\section*{Margin comments on Fermi-level pinning by charge transfer}

\textbf{Conventions.} All level energies are electron energies, and $e>0$. The zero of energy is the vacuum level just outside the uncovered metal, so a metal of work function $\Phi$ has its Fermi level at $\mu=-\Phi$. A molecule has a level $\varepsilon$ with $g$ spin-orbitals. Before any charge transfer the level lies at $\varepsilon_{\mathrm b}=-I_{\mathrm b}$, with the same $I_{\mathrm b}$ for every metal. The molecule holds $N$ electrons in this level, $N_0$ when neutral, and $\delta N=N-N_0$. Two offsets are used throughout:
\begin{equation}
x=\varepsilon-\mu ,\qquad y=\varepsilon_{\mathrm b}-\mu=\Phi-I_{\mathrm b}.
\label{eq:offsets}
\end{equation}
The bare offset $y$ is set from outside, and the true offset $x$ is the answer of the molecule.

\subsection*{Comment 1. At ``the level shifts by $U\,\delta N$, hence it is pinned''}

\textbf{Problem.} Let $\varepsilon=\varepsilon_{\mathrm b}+U\,\delta N$ with a constant $U>0$. The level has a density of states $a(E-\varepsilon)$ of fixed, smooth, non-negative shape, which integrates to $g$ and vanishes at infinity. Find the slope $S=dx/d\Phi$, and say which density of states enters. Show that the self-consistent offset is unique.

\textbf{Solution.} With $E=\mu+u$ and the Fermi function $f(u)=1/(e^{u/k_{\mathrm B}T}+1)$ the occupation is
\begin{equation}
N(x)=\int a(u-x)\,f(u)\,du .
\end{equation}
It depends on the offset $x$, not on $\varepsilon$ and $\mu$ separately. Differentiation with respect to $x$ gives $-\int a'(u-x)f(u)\,du$, and integration by parts moves the derivative to $f$:
\begin{equation}
\frac{dN}{dx}=-D(x),\qquad D(x)=\int a(u-x)\left(-\frac{df}{du}\right)du\ \ge 0 .
\label{eq:D}
\end{equation}
For $T\to0$ the factor $-df/du$ becomes a delta function and $D=a(-x)$. This is the molecular density of states at the Fermi level, summed over spin and taken at the shifted position of the level.

Subtracting $\mu$ from the mean-field relation gives
\begin{equation}
y=x-U\,[N(x)-N_0],\qquad \frac{dy}{dx}=1+U D(x).
\label{eq:sc}
\end{equation}
Since $dy=d\Phi$, the slope is
\begin{equation}
S=\frac{dx}{d\Phi}=\frac{1}{1+U D(x)} .
\label{eq:S}
\end{equation}
The derivative $dy/dx$ is at least 1 and $N$ is bounded, so $y(x)$ rises steadily from $-\infty$ to $\infty$. Each $y$ therefore belongs to one $x$.

The word ``pinned'' refers to the Fermi level. Because $\varepsilon=x-\Phi$, the level moves against the vacuum level with slope $d\varepsilon/d\Phi=S-1$. For $S\to1$ it stays fixed to the vacuum level, and for $S\to0$ it travels with the Fermi level of the metal.

\subsection*{Comment 2. At ``read $S$ from two metals''}

\textbf{Problem.} Two metals differ by a finite step in work function. Which density of states belongs to the slope of the straight line through their two offsets? Evaluate $N$ and $D$ at $T=0$ for a Lorentzian level of full width $\Gamma$.

\textbf{Solution.} Integrating equation~\eqref{eq:sc} from $x_1$ to $x_2$ gives
\begin{equation}
\Phi_2-\Phi_1=\int_{x_1}^{x_2}(1+UD)\,dx=(x_2-x_1)(1+U\bar D),
\end{equation}
where $\bar D$ is the mean of $D$ over the interval of offsets. The line through the two points has the slope
\begin{equation}
\frac{x_2-x_1}{\Phi_2-\Phi_1}=\frac{1}{1+U\bar D},\qquad \bar D=\frac{N(x_1)-N(x_2)}{x_2-x_1}.
\label{eq:secant}
\end{equation}
The mean is taken with equal weight in $x$, not in $\Phi$.

An energy-independent width $\Gamma$ gives the Lorentzian, and at $T=0$
\begin{equation}
D(x)=\frac{g}{\pi}\,\frac{\Gamma/2}{x^2+(\Gamma/2)^2},\qquad
N(x)=\frac g2-\frac g\pi\arctan\frac{2x}{\Gamma}.
\label{eq:lor}
\end{equation}
The derivative of $N$ is $-D$, as equation~\eqref{eq:D} demands. At resonance $D(0)=2g/(\pi\Gamma)$, so the slope takes its smallest value there:
\begin{equation}
S(0)=\frac{1}{1+2gU/(\pi\Gamma)} .
\label{eq:S0}
\end{equation}
For $|x|\to\infty$ the density $D$ vanishes and $S\to1$.

\subsection*{Comment 3. At ``take $U$ from a plate capacitor''}

\textbf{Problem.} A monolayer has one molecule per area $A$, and every molecule gains the same $\delta N$. The charge is smeared over a plane at distance $d$ from the image plane of a perfect metal, in a medium of relative permittivity $\kappa$. Find $U$ and the part of it that comes from the neighbours.

\textbf{Solution.} The sheet carries the charge density $\sigma=-e\,\delta N/A$, and the metal carries $-\sigma$. The field is confined to the gap, so the potential of the sheet against the metal is $\sigma d/(\kappa\epsilon_{\mathrm{vac}})$, with the vacuum permittivity $\epsilon_{\mathrm{vac}}$. An electron in the level has its energy changed by $-e$ times this potential:
\begin{equation}
U\,\delta N=\frac{e^2d}{\kappa\epsilon_{\mathrm{vac}}A}\,\delta N,
\qquad U=\frac{e^2 d}{\kappa\,\epsilon_{\mathrm{vac}}A}.
\label{eq:U}
\end{equation}
With the capacitance per molecule $C=\kappa\epsilon_{\mathrm{vac}}A/d$ this is $U=e^2/C$. The stored energy is $e^2\delta N^2/(2C)$, and the level shift is its derivative with respect to $\delta N$, which removes the factor $1/2$.

To separate the neighbours, let the medium fill the half-space above the metal and sum Coulomb potentials. A disc of radius $\rho$ and its image disc at depth $2d$ below the sheet produce at the centre of the disc the potential
\begin{equation}
\frac{\sigma}{2\kappa\epsilon_{\mathrm{vac}}}\int_0^{\rho}\!\left(1-\frac{r}{\sqrt{r^2+4d^2}}\right)dr
=\frac{\sigma}{2\kappa\epsilon_{\mathrm{vac}}}\left(\rho+2d-\sqrt{\rho^2+4d^2}\right).
\end{equation}
For $\rho\to\infty$ the bracket tends to $2d$, which returns the capacitor result. Replace the cell of the molecule by a disc of equal area, $\rho=\sqrt{A/\pi}$. The fraction of $U$ due to the cell itself is then
\begin{equation}
F=\frac{\rho+2d-\sqrt{\rho^2+4d^2}}{2d},
\label{eq:F}
\end{equation}
and the neighbours supply $1-F$. The capacitor $U$ thus describes a common change of charge on all molecules.

\subsection*{Comment 4. At ``the gate moves the level by $\alpha eV_{\mathrm g}$''}

\textbf{Problem.} A molecule couples to a gate at potential $V_{\mathrm g}$ through a capacitance $C_{\mathrm g}$ and to grounded electrodes through $C_{\mathrm s}$. Find the gate efficiency $-d\varepsilon/d(eV_{\mathrm g})$ when charge can flow.

\textbf{Solution.} The excess charge fixes the potential $\phi$ of the molecule:
\begin{equation}
-e\,\delta N=C_{\mathrm g}(\phi-V_{\mathrm g})+C_{\mathrm s}\phi,\qquad
\phi=\frac{C_{\mathrm g}V_{\mathrm g}-e\,\delta N}{C_\Sigma},\quad C_\Sigma=C_{\mathrm g}+C_{\mathrm s}.
\end{equation}
The level shift $-e\phi$ splits into a bare part and a charging part:
\begin{equation}
\varepsilon=\varepsilon_{\mathrm b}-\alpha eV_{\mathrm g}+U\,\delta N,\qquad
\alpha=\frac{C_{\mathrm g}}{C_\Sigma},\quad U=\frac{e^2}{C_\Sigma}.
\end{equation}
The gate therefore replaces $y$ by $y-\alpha eV_{\mathrm g}$ in equation~\eqref{eq:sc}, while $\mu$ stays fixed. The efficiency is
\begin{equation}
-\frac{d\varepsilon}{d(eV_{\mathrm g})}=\alpha S=\frac{C_{\mathrm g}}{C_\Sigma+e^2D}.
\label{eq:gate}
\end{equation}
The product $e^2D$ acts as a further capacitance in parallel with $C_\Sigma$. The factor $\alpha$ alone is the efficiency at fixed charge, and $\alpha S$ is the efficiency at fixed Fermi level.

\subsection*{Comment 5. At ``the conductance peak is stretched by the same factor''}

\textbf{Problem.} At $T=0$ and in linear response the conductance is $(ge^2/h)\,\mathcal T$, with $\mathcal T=\Gamma_{\mathrm L}\Gamma_{\mathrm R}/[x^2+(\Gamma/2)^2]$ and $\Gamma=\Gamma_{\mathrm L}+\Gamma_{\mathrm R}$. Find the full width at half maximum when the bare offset $y$ is swept. How much of the stretching is self-interaction?

\textbf{Solution.} The transmission depends on $x$, so the peak keeps its height and its half-maximum points $x=\pm\Gamma/2$. Between these points $N$ changes by $g/2$, by equation~\eqref{eq:lor}. Equation~\eqref{eq:sc} converts the interval to the bare offset:
\begin{equation}
w=\int_{-\Gamma/2}^{\Gamma/2}(1+UD)\,dx=\Gamma+\frac{gU}{2}.
\label{eq:w}
\end{equation}
On the gate axis the width obeys $\alpha e\,\Delta V_{\mathrm g}=w$.

The local factor $1/S$ and the ratio of widths are different numbers. At the top of the peak the axis is stretched by $1/S(0)=1+2gU/(\pi\Gamma)$. Over the half-maximum interval the stretching is $w/\Gamma=1+gU/(2\Gamma)$. The second is smaller because $2/\pi>1/2$: it averages $1+UD$ over an interval in which $D$ falls away from its maximum.

For the self-interaction, let the repulsion be $\tfrac12U_{\mathrm H}\hat N(\hat N-1)$, which counts pairs of electrons. A mean field built from the total charge has the energy $\tfrac12U_{\mathrm H}N^2$ and the shift $U_{\mathrm H}N$, so $U=U_{\mathrm H}$ and $w=\Gamma+gU_{\mathrm H}/2$. If each spin-orbital feels the other $g-1$ alone, all equally filled, the shift is $U_{\mathrm H}(g-1)N/g$ and
\begin{equation}
w=\Gamma+\frac{(g-1)U_{\mathrm H}}{2}.
\end{equation}
The electron's action on itself accounts for the difference, $U_{\mathrm H}/2$ for every $g$. The case $g=1$ exposes it. There $\hat N^2=\hat N$, the repulsion is zero as an operator, and the width is $\Gamma$, whereas the total-charge mean field gives $\Gamma+U_{\mathrm H}/2$.

\subsection*{Comment 6. At ``iterate to self-consistency''}

\textbf{Problem.} The offset is iterated with a mixing parameter $b>0$:
\begin{equation}
x_{k+1}=(1-b)\,x_k+b\,\{y+U[N(x_k)-N_0]\}.
\end{equation}
For which $b$ does the iteration converge from a start close to the solution?

\textbf{Solution.} The solution of equation~\eqref{eq:sc} is a fixed point. A small error is multiplied in each step by the derivative of the right-hand side:
\begin{equation}
m=1-b-bUD=1-\frac bS .
\label{eq:mix}
\end{equation}
The error shrinks if $|m|<1$, that is, for $0<b<2S$. The choice $b=S$ makes $m=0$ and removes the error to first order. Without damping, $b=1$, the solution attracts for $S>1/2$ and repels for $S<1/2$. The pinning factor thus also sets the mixing.

\subsection*{Comment 7. At ``apply this to pentacene on metals''}

\textbf{Problem.} Model a pentacene monolayer by one orbital per molecule with two spin states, filled in the neutral molecule, so $g=N_0=2$. The following parameters are assumed: $I_{\mathrm b}=$ 5.0 eV, $\Gamma=$ 0.1 eV, $A=$ 1.0 nm$^2$, $d=$ 0.4 nm and $\kappa=$ 2.0. Four model metals have the assumed work functions 4.0, 4.5, 5.0 and 5.5 eV. Find the offsets, the transferred charge and the slopes at $T=0$.

\textbf{Solution.} Equation~\eqref{eq:U} gives $U=$ 3.62 eV. By equation~\eqref{eq:F} the neighbours supply the fraction 0.518 of it, and this part contains no self-interaction.

Let $p=-\delta N$ be the number of electrons lost per molecule. Equations~\eqref{eq:sc} and~\eqref{eq:lor} become
\begin{equation}
x+U\,p(x)=\Phi-I_{\mathrm b},\qquad p(x)=1+\frac2\pi\arctan\frac{2x}{\Gamma}.
\label{eq:app}
\end{equation}
The left-hand side rises with $x$, so bracketing finds the root. Beyond the charged sheet the potential is constant. The covered surface therefore has the work function
\begin{equation}
\Phi'=\Phi-U\,p=I_{\mathrm b}+x,\qquad \frac{d\Phi'}{d\Phi}=S .
\label{eq:cov}
\end{equation}
The results for the four model metals are:

\begin{center}
\begin{tabular}{ccccc}
$\Phi$ (eV) & $x$ (eV) & $p$ & $S$ & $\Phi'$ (eV)\\ \hline
4.0 & −1.10 & 0.0288 & 0.914 & 3.90\\
4.5 & −0.671 & 0.0473 & 0.797 & 4.33\\
5.0 & −0.338 & 0.0934 & 0.504 & 4.66\\
5.5 & −0.168 & 0.184 & 0.210 & 4.83
\end{tabular}
\end{center}

The slope falls along the table because the level approaches the Fermi level from below and $D$ grows. By equation~\eqref{eq:secant} the line through the first two metals has slope 0.866, and the line through the last two has slope 0.341. One value of $S$ thus does not describe all four contacts of this model.

The work function $\Phi$ of the metal is varied in the plot of the true offset $x$ and the bare offset $y$ at $T=0$, with $I_{\mathrm b}=$ 5.0 eV, $\Gamma=$ 0.1 eV and $U=$ 3.62 eV held fixed. At small $\Phi$ the two curves rise almost in parallel. Towards larger $\Phi$ the true offset flattens just below the Fermi level, while the bare offset crosses it at $\Phi=I_{\mathrm b}$.

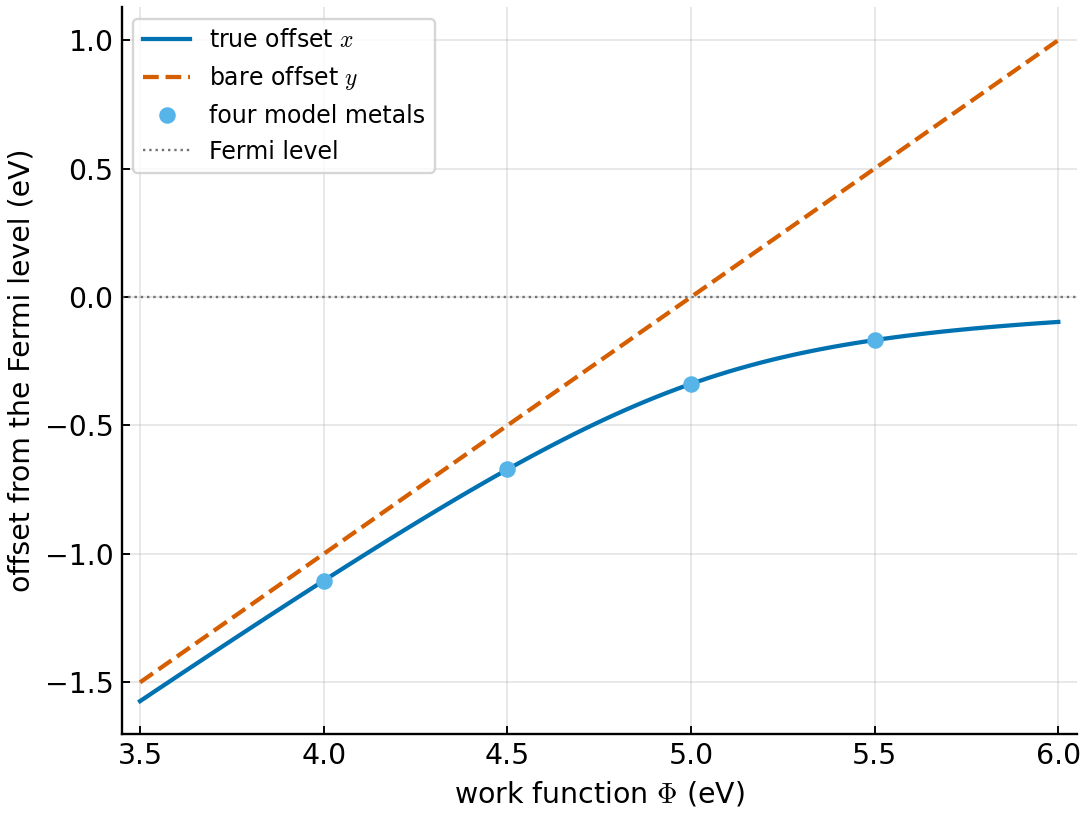

On the last metal $\Phi$ exceeds $I_{\mathrm b}$, yet the level remains below the Fermi level. Equation~\eqref{eq:app} shows why: at $x=0$ each molecule has lost one electron, which requires $\Phi-I_{\mathrm b}=U$. By equation~\eqref{eq:w} the bare offset must sweep $\Gamma+U=$ 3.72 eV to carry the level across its own width of 0.1 eV.

Undamped iteration is attracted to the solution on the first metal, where $S>1/2$, and repelled on the last, where $S<1/2$. There the mixing $b=S=$ 0.210 removes the error to first order.